## Boundaries of depletion, weak inversion and moderate inversion

The structure is a gate, an insulator and a uniformly doped p-type body, with an n-type region that contacts the electrons at the surface. The gate-to-body voltage is $V_{GB}$, and the voltage of the n-type contact relative to the body is $V_{CB}\ge 0$. The potential $\psi(x)$ is measured from the neutral body, $x$ runs from the insulator interface into the body, and $\psi_s=\psi(0)$ is the surface potential. The flat-band voltage $V_{FB}$ is the value of $V_{GB}$ at which $\psi_s=0$; it contains the work-function difference and any fixed insulator charge.

The premises are these. All quantities vary along $x$ alone. Carriers obey Boltzmann statistics. The hole quasi-Fermi level is flat and equal to the Fermi level of the body. The electron quasi-Fermi level is flat through the surface region and lies $qV_{CB}$ below that of the holes. Acceptors exchange holes with the valence band and are in equilibrium with it. The symbol $q$ is the positive elementary charge, $\phi_t=k_BT/q$ is the thermal voltage, and $n_i$ is the intrinsic density.

### Problem 1. The Fermi potential of a partly ionised body

The body contains $N_A$ acceptors per volume. Their level lies $\Delta E_A$ above the valence band edge, and the neutral state has degeneracy $g$ relative to the ionised state. Find the hole density $p_0$ of the neutral body and its Fermi potential $\phi_F=\phi_t\ln(p_0/n_i)$. Neglect electrons in the neutrality condition.

**Solution.** The density of ionised acceptors is

$$N_A^-=\frac{N_A}{1+g\,e^{(E_A-E_F)/k_BT}} .$$

The hole density is $p=N_V e^{(E_V-E_F)/k_BT}$, where $N_V$ is the effective density of states of the valence band. Eliminating $E_F$ gives

$$N_A^-=\frac{N_A}{1+p/K_A},\qquad K_A=\frac{N_V}{g}\,e^{-\Delta E_A/k_BT}.$$

Neutrality requires $p_0=N_A^-$, hence $p_0^2+K_Ap_0-K_AN_A=0$. The positive root is

$$p_0=\frac{\sqrt{K_A^2+4K_AN_A}-K_A}{2}.$$

With the band gap $E_g$ and the effective density of states $N_C$ of the conduction band, $n_i=\sqrt{N_CN_V}\,e^{-E_g/2k_BT}$. Therefore

$$\phi_F=\frac{E_g}{2q}-\phi_t\ln\frac{\sqrt{N_CN_V}}{p_0}.$$

For $K_A\gg N_A$ the root tends to $p_0=N_A$, which is complete ionisation, and $\phi_F$ becomes $\phi_t\ln(N_A/n_i)$.

### Problem 2. Two marks on the surface potential

Find the electron density $n_s$ at the surface as a function of $\psi_s$ and $V_{CB}$. Weak inversion is defined to begin at $n_s=n_i$, and moderate inversion at $n_s=p_0$. Express both conditions as surface potentials.

**Solution.** A positive potential lowers the hole density to

$$p(\psi)=p_0\,e^{-\psi/\phi_t}.$$

The separation of the quasi-Fermi levels fixes the product of the densities as $np=n_i^2e^{-V_{CB}/\phi_t}$. Hence

$$n(\psi)=\frac{n_i^2}{p_0}\,e^{(\psi-V_{CB})/\phi_t}.$$

The definition of $\phi_F$ gives $n_i=p_0e^{-\phi_F/\phi_t}$. At the surface this yields

$$n_s=p_0\exp\!\left(\frac{\psi_s-2\phi_F-V_{CB}}{\phi_t}\right).$$

With complete ionisation the prefactor is $N_A$. Setting $n_s=n_i$ makes the exponent $-\phi_F/\phi_t$, and setting $n_s=p_0$ makes it zero. The two marks are

$$\psi_L=\phi_F+V_{CB},\qquad \psi_M=2\phi_F+V_{CB}.$$

The surface is in depletion for $0<\psi_s<\psi_L$ and in weak inversion for $\psi_L<\psi_s<\psi_M$. Moderate inversion begins at $\psi_M$.

At the lower mark the hole density is $p_s=n_ie^{-V_{CB}/\phi_t}$. Electrons and holes are therefore equally dense there if $V_{CB}=0$, while for $V_{CB}>0$ the electrons are already the denser species.

### Problem 3. Depletion width and charge

In the depletion approximation the body holds the charge density $-qN_A$ for $0<x<W$ and is neutral for $x>W$. The body permittivity is $\varepsilon_s$. Find the potential, the width $W$ and the charge per area $Q_B$ for a given $\psi_s>0$.

**Solution.** Poisson's equation in the layer reads

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_s}.$$

Both $\psi$ and $d\psi/dx$ vanish at $x=W$. Integrating twice from that edge gives

$$\psi(x)=\frac{qN_A}{2\varepsilon_s}(W-x)^2=\psi_s\left(1-\frac{x}{W}\right)^2 .$$

The value at $x=0$ fixes the width:

$$W=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}}.$$

The charge per area follows as

$$Q_B=-qN_AW=-\sqrt{2q\varepsilon_sN_A\psi_s}.$$

The density in these formulas is $N_A$ even if the neutral body has $p_0<N_A$. The reason is that holes leave the layer as $\psi$ rises, so $p/K_A$ falls and $N_A^-$ approaches $N_A$. Problem 6 evaluates the effect of the edge, where this approach is incomplete.

At the onset of moderate inversion $\psi_s=\psi_M$, and the width is

$$W_M=\sqrt{\frac{2\varepsilon_s(2\phi_F+V_{CB})}{qN_A}}.$$

### Problem 4. The boundaries as gate voltages

The insulator has the capacitance per area $C_{ox}$. Find the gate-to-body voltages $V_{LB}$ and $V_{MB}$ at which weak and moderate inversion begin.

**Solution.** Relative to flat band, the gate voltage divides between the insulator and the body:

$$V_{GB}=V_{FB}+\psi_{ox}+\psi_s .$$

The gate carries the charge that balances the body charge, so the change of the insulator voltage from flat band is $\psi_{ox}=-Q_B/C_{ox}$. With the body-effect coefficient

$$\gamma=\frac{\sqrt{2q\varepsilon_sN_A}}{C_{ox}}$$

the voltage balance becomes

$$V_{GB}=V_{FB}+\psi_s+\gamma\sqrt{\psi_s}.$$

The right side increases with $\psi_s$, so each surface potential belongs to one gate voltage. Inserting $\psi_L$ and $\psi_M$ gives

$$V_{LB}=V_{FB}+\phi_F+V_{CB}+\gamma\sqrt{\phi_F+V_{CB}},$$

$$V_{MB}=V_{FB}+2\phi_F+V_{CB}+\gamma\sqrt{2\phi_F+V_{CB}}.$$

For a fixed $V_{CB}$, a gate voltage between $V_{FB}$ and $V_{LB}$ means depletion, and one between $V_{LB}$ and $V_{MB}$ means weak inversion.

### Problem 5. Moving the boundaries with the contact voltage

(a) How fast does $V_{MB}$ rise with $V_{CB}$, and how does the width of the weak-inversion interval change?

(b) The gate voltage is now held fixed above $V_{FB}$. Which contact voltages place the surface at the two boundaries?

**Solution.** (a) Differentiation gives

$$\frac{dV_{MB}}{dV_{CB}}=1+\frac{\gamma}{2\sqrt{2\phi_F+V_{CB}}}.$$

The slope exceeds one because a larger contact voltage also requires a larger depletion charge at the boundary. The interval has the width

$$V_{MB}-V_{LB}=\phi_F+\gamma\left(\sqrt{2\phi_F+V_{CB}}-\sqrt{\phi_F+V_{CB}}\right).$$

The derivative of the bracket is $\frac12\left[(2\phi_F+V_{CB})^{-1/2}-(\phi_F+V_{CB})^{-1/2}\right]$, which is negative. The interval therefore narrows as $V_{CB}$ grows, and its width tends to $\phi_F$.

(b) The voltage balance of Problem 4 is a quadratic equation for $\sqrt{\psi_s}$. Its positive root gives the surface potential

$$\psi_a=\left(\sqrt{\frac{\gamma^2}{4}+V_{GB}-V_{FB}}-\frac{\gamma}{2}\right)^2 .$$

This value does not contain $V_{CB}$, since the depletion approximation leaves out the electron charge. The conditions $\psi_a=\psi_M$ and $\psi_a=\psi_L$ give

$$V_{CB,M}=\psi_a-2\phi_F,\qquad V_{CB,L}=\psi_a-\phi_F .$$

Where these values are positive, raising $V_{CB}$ at fixed gate voltage takes the surface from moderate inversion or beyond into weak inversion at $V_{CB,M}$, and into depletion at $V_{CB,L}$. The two contact voltages differ by $\phi_F$.

### Problem 6. Carriers and neutral acceptors at the boundaries

Replace the depletion approximation by the charge density $\rho=q(p-n-N_A^-)$. Find the correction to each boundary. Drop terms that contain $e^{-\phi_F/\phi_t}$ or a smaller exponential.

**Solution.** Multiply Poisson's equation by $2\,d\psi/dx$ and integrate from the neutral body, where $\psi$ and $d\psi/dx$ vanish. The surface field $\mathcal E_s$ then obeys

$$\mathcal E_s^2=\frac{2qN_A}{\varepsilon_s}F(\psi_s),\qquad F(\psi_s)=\int_0^{\psi_s}\frac{N_A^-+n-p}{N_A}\,d\psi .$$

The three parts are integrated in turn. With $b=p_0/K_A$, the acceptor part is

$$\int_0^{\psi_s}\frac{d\psi}{1+b\,e^{-\psi/\phi_t}}=\phi_t\ln\frac{e^{\psi_s/\phi_t}+b}{1+b}.$$

Neutrality of the body gives $1+b=N_A/p_0$. After the small exponentials are dropped, this part equals $\psi_s-\phi_t\ln(N_A/p_0)$. The hole part becomes $-\phi_tp_0/N_A$ and the electron part $+\phi_tn_s/N_A$. Together,

$$F(\psi_s)=\psi_s-\phi_t\ln\frac{N_A}{p_0}-\phi_t\frac{p_0}{N_A}+\phi_t\frac{n_s}{N_A}.$$

At the onset of moderate inversion $n_s=p_0$, and the hole and electron terms cancel. At the onset of weak inversion $n_s=n_i$, and the electron term is dropped. Hence

$$F_M=\psi_M-\phi_t\ln\frac{N_A}{p_0},\qquad F_L=\psi_L-\phi_t\left(\ln\frac{N_A}{p_0}+\frac{p_0}{N_A}\right).$$

By Gauss's law the body charge per area has the magnitude $\varepsilon_s\mathcal E_s=\gamma C_{ox}\sqrt F$. Thus $\gamma\sqrt F$ replaces $\gamma\sqrt{\psi_s}$ in the gate voltage, and the corrections are

$$\delta V_{LB}=\gamma\left(\sqrt{F_L}-\sqrt{\psi_L}\right),\qquad \delta V_{MB}=\gamma\left(\sqrt{F_M}-\sqrt{\psi_M}\right).$$

With complete ionisation $F_M=\psi_M$, so the formula for $V_{MB}$ then has no correction at this order. With incomplete ionisation both corrections are negative.

### Problem 7. Silicon at 77 K

Apply the results to a silicon body with $N_A=$ 10¹⁷ cm$^{-3}$ at 77 K. Use $V_{CB}=0$ and $V_{CB}=$ 1 V. Then classify the surface at $V_{GB}=$ 1 V.

The relative permittivity of silicon is 11.7 (Ioffe Institute, 300 K), and the model assumes the same value at 77 K. The other parameters of the model are assumed:

- The gap at 77 K is 1.17 eV.
- The effective densities of states at 77 K are $N_C=$ 4 × 10¹⁸ cm$^{-3}$ and $N_V=$ 2 × 10¹⁸ cm$^{-3}$.
- The acceptor level has $\Delta E_A=$ 45 meV and $g=$ 4.
- The insulator has a relative permittivity of 4 and a thickness of 10 nm.
- The flat-band voltage is −1 V.

**Solution.** *Body.* The thermal voltage is 6.64 mV. The intrinsic density is $n_i=$ 1.45 × 10⁻²⁰ cm$^{-3}$, and the ionisation constant is $K_A=$ 5.67 × 10¹⁴ cm$^{-3}$. Problem 1 then gives $p_0=$ 7.25 × 10¹⁵ cm$^{-3}$, which is less than a tenth of $N_A$. The Fermi potential is $\phi_F=$ 0.5454 V. Complete ionisation would give 0.5628 V instead.

The hole density $p_0$ is less than one hundredth of both $N_C$ and $N_V$. Boltzmann statistics is therefore consistent with the carrier densities in the body and at both boundaries.

*Gate.* The insulator capacitance is $C_{ox}=\varepsilon_{ox}/t_{ox}$, where $\varepsilon_{ox}$ is the insulator permittivity and $t_{ox}$ its thickness. The body-effect coefficient is $\gamma=$ 0.514 V$^{1/2}$.

*Boundaries.* The formulas of Problems 3 and 4 give the following values for the model.

| Quantity | $V_{CB}=0$ | $V_{CB}=$ 1 V |
|---|---|---|
| $\psi_L$ (V) | 0.545 | 1.55 |
| $\psi_M$ (V) | 1.09 | 2.09 |
| $V_{LB}$ (V) | -0.075 | 1.185 |
| $V_{MB}$ (V) | 0.628 | 1.835 |
| $W_M$ (nm) | 119 | 164 |

*Classification.* At $V_{GB}=$ 1 V and $V_{CB}=0$ the gate voltage exceeds $V_{MB}$, so the surface is in moderate inversion or beyond. At $V_{CB}=$ 1 V the same gate voltage lies between $V_{FB}$ and $V_{LB}$, so the surface is in depletion. The crossings follow from Problem 5. The surface potential at the crossings is $\psi_a=$ 1.39 V. Weak inversion extends from $V_{CB,M}=$ 0.302 V to $V_{CB,L}=$ 0.847 V.

Both boundaries rise with the contact voltage, and $V_{MB}$ reaches the applied gate voltage of 1 V at a smaller $V_{CB}$ than $V_{LB}$ does. The curves show $V_{MB}$ and $V_{LB}$ against $V_{CB}$ for the silicon body at 77 K, with $N_A=$ 10¹⁷ cm$^{-3}$, an insulator thickness of 10 nm and $V_{FB}=$ −1 V. Between the two curves the surface is in weak inversion, and the horizontal line crosses this region from moderate inversion or beyond on the left to depletion on the right.

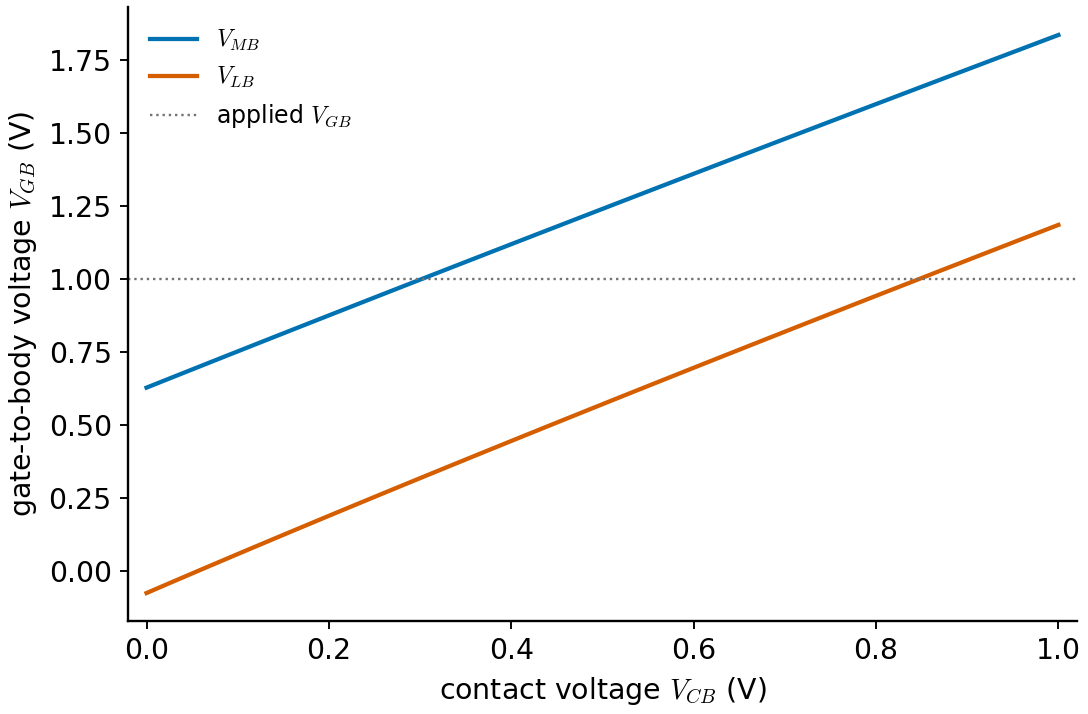

*Corrections.* For $V_{CB}=0$ Problem 6 gives $\delta V_{LB}=$ −6.28 mV and $\delta V_{MB}=$ −4.30 mV. Each is smaller in magnitude than $2\phi_t$.

*Meaning of the lower boundary.* Between the two marks $n_s$ rises by 35.7 decades, with one decade for each 15.3 mV of surface potential. At the lower mark the density $n_i$ amounts to less than one electron per cubic centimetre. In this model $V_{LB}$ is therefore a mark on the exponential law for $n_s$, and the surface acquires an electron density equal to the hole density of the body at $V_{MB}$.